# Why does coarse–fine programming of three-bit cells leave so little cell-to-cell interference?

**Question.** I am modelling a floating-gate array with three bits per cell, so each cell ends in the erased state E or in one of seven programmed levels P1 to P7. When a neighbour is programmed after my victim cell, the victim's threshold moves up by a coupling ratio times the neighbour's threshold swing. With single-pass programming I therefore get a widening set by the full swing from erase to final level.

Now I program in two passes. A coarse pass puts each cell somewhat below its final level, and a fine pass finishes it later, after the neighbours have had their coarse pass. The neighbours still travel the same total distance. Why does the first part of their journey stop counting? And which swing belongs in the worst case: the largest remaining one, or a difference between largest and smallest? I'd like a proof, preferably two that don't lean on each other.

---

**Answer.** The first part stops counting because the victim's final verify measures a threshold that already contains it. What widens the level is the *spread* of the swings that remain:

$$
\Delta W=\sum_i g_i\left(S_i^{+}-S_i^{-}\right),\qquad
S_i^{+}=\max\,(V_{\rm final}-V_{\rm mid})_i,\quad S_i^{-}=\min\,(V_{\rm final}-V_{\rm mid})_i .
$$

Subtract first, then take the extremes: $V_{\rm final}$ and $V_{\rm mid}$ belong to the same cell holding the same data.

## Conventions and programming order

- The threshold of a cell is the control-gate voltage at which it turns on under fixed read bias. Verify and read use the same bias.
- The width of a level is the distance between the upper and lower edges of its threshold distribution, taken over all data in the neighbours. $\Delta W$ is the width after all neighbours are finished minus the width just after the victim's final verify. Where an extreme is approached but not attained, max and min mean supremum and infimum.
- $V_{\rm mid}$ is a neighbour's threshold at the victim's final verify, and $V_{\rm final}$ its threshold when it is finished.
- A neighbour's swing $s_i$ is the part of its threshold change caused by its own charge. Replacing $s_i$ by $V_{\rm final}-V_{\rm mid}$ drops terms with a product of two coupling ratios, so the result is first order in the couplings.
- Coupling is restricted to the eight adjacent cells.

Take wordlines $n$ with even and odd bitlines programmed separately, in this order:

1. coarse pass on wordline $n+1$, even cells, then odd cells;
2. fine pass on wordline $n$, even cells, then odd cells;
3. the same two steps with $n$ raised by one.

Let the victim be an even cell on wordline $n$. At its fine pass, wordline $n-1$ is finished and contributes no remaining swing. Five neighbours have had their coarse pass but not their fine pass: two on the same wordline, one directly above on wordline $n+1$, and two diagonal ones there. The sum over $i$ runs over these five. None of them is programmed during the victim's fine pass.

One more condition is needed. The victim must enter its fine pass below its final verify level $V_{\rm ver}$. Pulses can raise a threshold but not lower it, so a victim already pushed above $V_{\rm ver}$ could not be corrected.

## Derivation 1: charges, capacitances and extreme patterns

**Step 1: the threshold is linear in the charges.** Let floating gate $a$ carry charge $Q_a$ at potential $\phi_a$, and let the driven electrodes be at potentials $V_e$. For linear capacitances,

$$
Q_a=\sum_b C_{ab}\phi_b-\sum_e K_{ae}V_e ,
$$

with $C_{aa}>0$, $C_{ab}\le 0$ for $a\ne b$, and $K_{ae}\ge 0$. Each floating gate has some capacitance to driven electrodes, so $C$ is strictly diagonally dominant. Its inverse $P=C^{-1}$ then has no negative entries.

To read the victim $v$, ramp its control gate voltage $U$ and hold the other electrodes fixed. Inversion gives

$$
\phi_v=\sum_b P_{vb}Q_b+\alpha_v U+\phi_0 ,\qquad \alpha_v>0 .
$$

Let the cell turn on at a fixed floating-gate potential $\phi^*$. Its threshold is

$$
V_v=\frac{1}{\alpha_v}\Big(\phi^*-\phi_0-\sum_b P_{vb}Q_b\Big).
$$

**Step 2: the coupling ratio.** After the victim's last pulse, $Q_v$ is frozen. A neighbour that receives charge $\Delta Q_i$ (negative, since electrons are added) moves its own threshold by

$$
s_i=-\frac{P_{ii}\,\Delta Q_i}{\alpha_i}.
$$

The victim moves by $-\sum_i P_{vi}\Delta Q_i/\alpha_v$. Eliminating the charges,

$$
\Delta V_v=\sum_i g_i s_i,\qquad g_i=\frac{P_{vi}\,\alpha_i}{P_{ii}\,\alpha_v}\ge 0 .
$$

For two identical floating gates with capacitance $c_g$ to their control gates, $c_b$ to the channel and $c_x$ to each other, this becomes $g=c_x/(c_g+c_b+c_x)$.

**Step 3: what verify does.** Split the victim's threshold at verify into a part $X$ that does not depend on the late neighbours' programming and a part due to their coarse swings $m_i$, measured from erase. Let $f_i=m_i+s_i$ be their total swings. At the end,

$$
V_v^{\rm end}=X+\sum_i g_i f_i
=\underbrace{\Big(X+\sum_i g_i m_i\Big)}_{\text{measured by verify}}+\sum_i g_i s_i .
$$

The circuit stops pulsing when the *whole* bracket reaches $V_{\rm ver}$. The previous verify failed, so the bracket was below $V_{\rm ver}$ one pulse earlier. If a pulse raises the threshold by at most $w$, then

$$
V_{\rm ver}\le X+\sum_i g_i m_i<V_{\rm ver}+w .
$$

These bounds do not contain $m_i$. A victim with large coarse interference simply stops with a smaller $X$. This is where the first part of the journey disappears.

**Step 4: extremes.** Suppose both edges of the verified range can be approached for every neighbour pattern, and the neighbours' data can be chosen separately. Because $g_i\ge0$, the highest final threshold combines the upper edge with the largest $s_i$ in every neighbour, and the lowest combines the lower edge with the smallest:

$$
V_{\rm top}=V_{\rm ver}+w+\sum_i g_iS_i^{+},\qquad
V_{\rm bottom}=V_{\rm ver}+\sum_i g_iS_i^{-}.
$$

Their difference is $w+\sum_i g_i(S_i^+-S_i^-)$. The width at verify was $w$. Subtracting it leaves the stated $\Delta W$. $\blacksquare$

## Derivation 2: random pulse phase and a generating function

This route starts from the linear shift law $\Delta V_v=\sum_i g_is_i$ with $g_i\ge0$ as a postulate. It treats the data and the pulse positions as random, and finds the edges of the final distribution without selecting a worst pattern.

**Step 1: the overshoot forgets the coarse interference.** Let each fine pulse raise the victim by the same step $\delta$. Let $X_0$ be its threshold before the fine pass without the late neighbours' coarse interference $A$. Pulsing stops at the first integer $k$ for which $X_0+A+k\delta\ge V_{\rm ver}$. The overshoot is therefore

$$
r=(X_0+A-V_{\rm ver})\bmod\delta .
$$

Assume that $X_0\bmod\delta$ is uniform and independent of the neighbours' data. Adding $A$ rotates a uniform phase around a circle of circumference $\delta$, which leaves it uniform. So $r$ is uniform on $[0,\delta)$ for every value of $A$. It is independent of the coarse levels, and also of the remaining swings, although coarse level and remaining swing of one neighbour are linked by its data.

**Step 2: the generating function.** The final threshold is

$$
Y=V_{\rm ver}+r+\sum_i g_is_i .
$$

Let the $s_i$ be independent of each other, and define $M_i(u)=\langle e^{us_i}\rangle$. Then

$$
M_Y(t)=\langle e^{tY}\rangle=e^{tV_{\rm ver}}\;\frac{e^{\delta t}-1}{\delta t}\;\prod_i M_i(g_it).
$$

**Step 3: edges from exponential growth.** For a bounded random variable $s$ with upper edge $S^+$, every $\varepsilon>0$ has a nonzero probability $p_\varepsilon$ that $s>S^+-\varepsilon$. For $u>0$ this gives

$$
p_\varepsilon\,e^{u(S^+-\varepsilon)}\le\langle e^{us}\rangle\le e^{uS^+}.
$$

Take the logarithm, divide by $u$, let $u\to\infty$, and then let $\varepsilon\to0$. The result is

$$
\lim_{u\to\infty}\frac{\ln\langle e^{us}\rangle}{u}=S^+ ,\qquad
-\lim_{u\to\infty}\frac{\ln\langle e^{-us}\rangle}{u}=S^- ,
$$

where the second limit follows by applying the first to $-s$. The probabilities drop out, because $\ln p_\varepsilon/u\to0$.

The width of any bounded distribution is the sum of the two growth rates. For $Y$,

$$
W_Y=\lim_{t\to\infty}\frac{\ln M_Y(t)+\ln M_Y(-t)}{t}.
$$

**Step 4: add the factors.** The logarithm turns the product into a sum.

- The factor $e^{tV_{\rm ver}}$ cancels between $t$ and $-t$.
- The overshoot factor contributes $\delta$.
- Neighbour $i$ contributes $g_i(S_i^+-S_i^-)$, since its argument is $g_it$.

Hence

$$
W_Y=\delta+\sum_i g_i\left(S_i^+-S_i^-\right).
$$

The width at verify was $\delta$, and the widening is again the stated $\Delta W$. $\blacksquare$

## Numbers for a model array

All parameters here are assumed values of a model, not data for a product. The erased thresholds begin at −2.0 V and occupy one fine step above that.

| Assumed parameter | Value |
|---|---|
| Verify level of P1 | 0.5 V |
| Spacing of verify levels P1 to P7 | 0.7 V |
| Coarse level below fine level, P1 | 0.6 V |
| Coarse level below fine level, P2 to P7 | 0.7 V |
| Fine step $\delta$ | 0.1 V |
| Coarse step | 0.2 V |
| $g$, each same-wordline neighbour | 0.01 |
| $g$, neighbour on the next wordline | 0.02 |
| $g$, each diagonal neighbour | 0.002 |

**Remaining swing.** An erased neighbour does not move, so $S^-=0$. A neighbour in P2 to P7 starts its fine pass at or above its coarse level. It needs at most 7 fine steps, so $S^+$ is 0.7 V.

**Full swing.** In a single-pass scheme with the same cell order, the same five neighbours start from erase. The largest swing ends in P7 and is 6.70 V. The smallest is again zero.

The five coupling ratios add up to 0.0440. The two schemes compare as follows:

| | Single pass | Coarse and fine |
|---|---|---|
| Spread of neighbour swings after victim's final verify | 6.70 V | 0.7 V |
| Widening $\Delta W$ | 295 mV | 30.8 mV |
| Gap left between adjacent programmed levels | 305 mV | 569 mV |

The gap is the level spacing minus $\delta$ minus $\Delta W$. Staging removes 264 mV of widening in this model.

Single-pass programming loses the gap between adjacent programmed levels much faster than coarse–fine programming as the summed coupling ratio $\sum_i g_i$ of the five late neighbours grows. The plot holds the level spacing at 0.7 V, the fine step at 0.1 V and the spread of neighbour swings at 6.70 V for single pass and 0.7 V for coarse and fine. Both lines start from the same gap at zero coupling, and their slopes are set by these spreads.

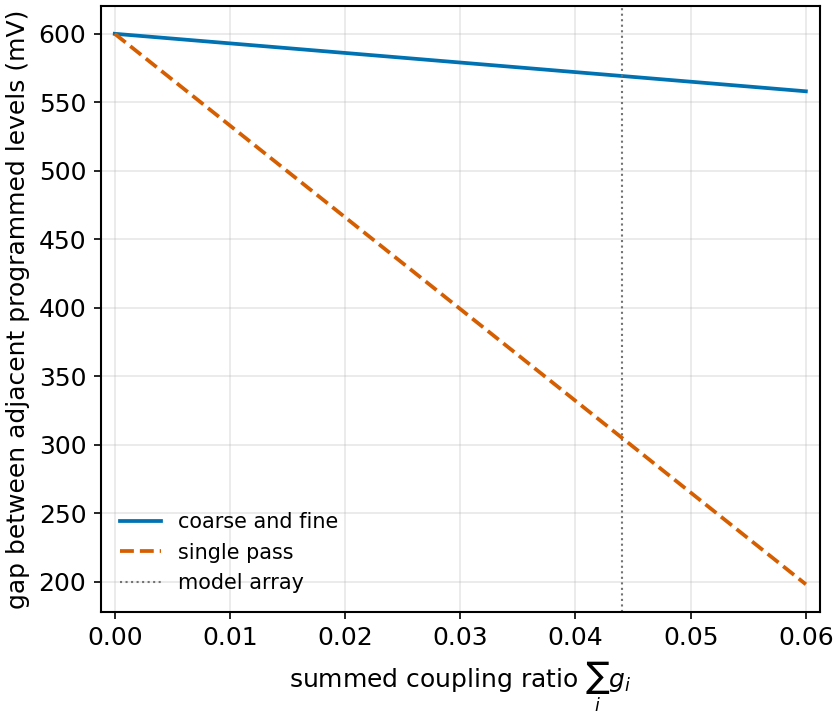

**Check of the starting condition.** Before its fine pass, the victim is raised by the coarse passes of its five late neighbours and by the fine passes on wordline $n-1$. With the parameters above this sum is at most 290 mV. Adding one coarse step of overshoot gives 490 mV, which is below the smallest coarse-to-fine distance of 600 mV. Every programmed victim therefore begins its fine pass below $V_{\rm ver}$.

## Why the spread, and not the largest swing?

If every possible state of neighbour $i$ had the same remaining swing $D_i$, then $S_i^+=S_i^-$ and $\Delta W=0$. The whole level would move up by $\sum_i g_iD_i$ without becoming wider, and a verify level lowered by that amount would put it back in place. In the model above, the spread equals the largest swing because erased neighbours stay where they are.

Nor may you take the highest final level minus the lowest intermediate level. In the model that would pair P7 with an erased cell and return 6.70 V, a swing that no cell makes in its fine pass.

## What each route assumes

**Both routes** need the following:

- the victim is a programmed cell that enters its fine pass below $V_{\rm ver}$;
- the late neighbours stand still during that pass;
- the victim's own charge stays fixed afterwards;
- verify and read use the same bias;
- terms with products of two coupling ratios are dropped.

An erased victim has no final verify, so nothing resets its accumulated shift. It keeps the interference from the full swings of all its neighbours.

**Derivation 1** assumes linear capacitances and a fixed turn-on potential of the floating gate. From these it obtains the shift law and the sign of $g_i$. Its pulses may be unequal, with $w$ as the upper bound of one increment. It uses no probabilities, but it requires that the extreme neighbour states can occur together and that both edges of the verified range can be approached with them. If some combinations are forbidden, its sum remains an upper bound on the widening.

**Derivation 2** takes the shift law and $g_i\ge0$ as given, without a capacitance model. It assumes equal fine steps, a uniform pulse phase independent of the neighbours' data, and statistically independent remaining swings. The uniform phase follows if the erased thresholds have one and the coarse step is a whole multiple of the fine step, as in the model array. The neighbour states need not be equally likely: any nonzero probabilities give the same edges.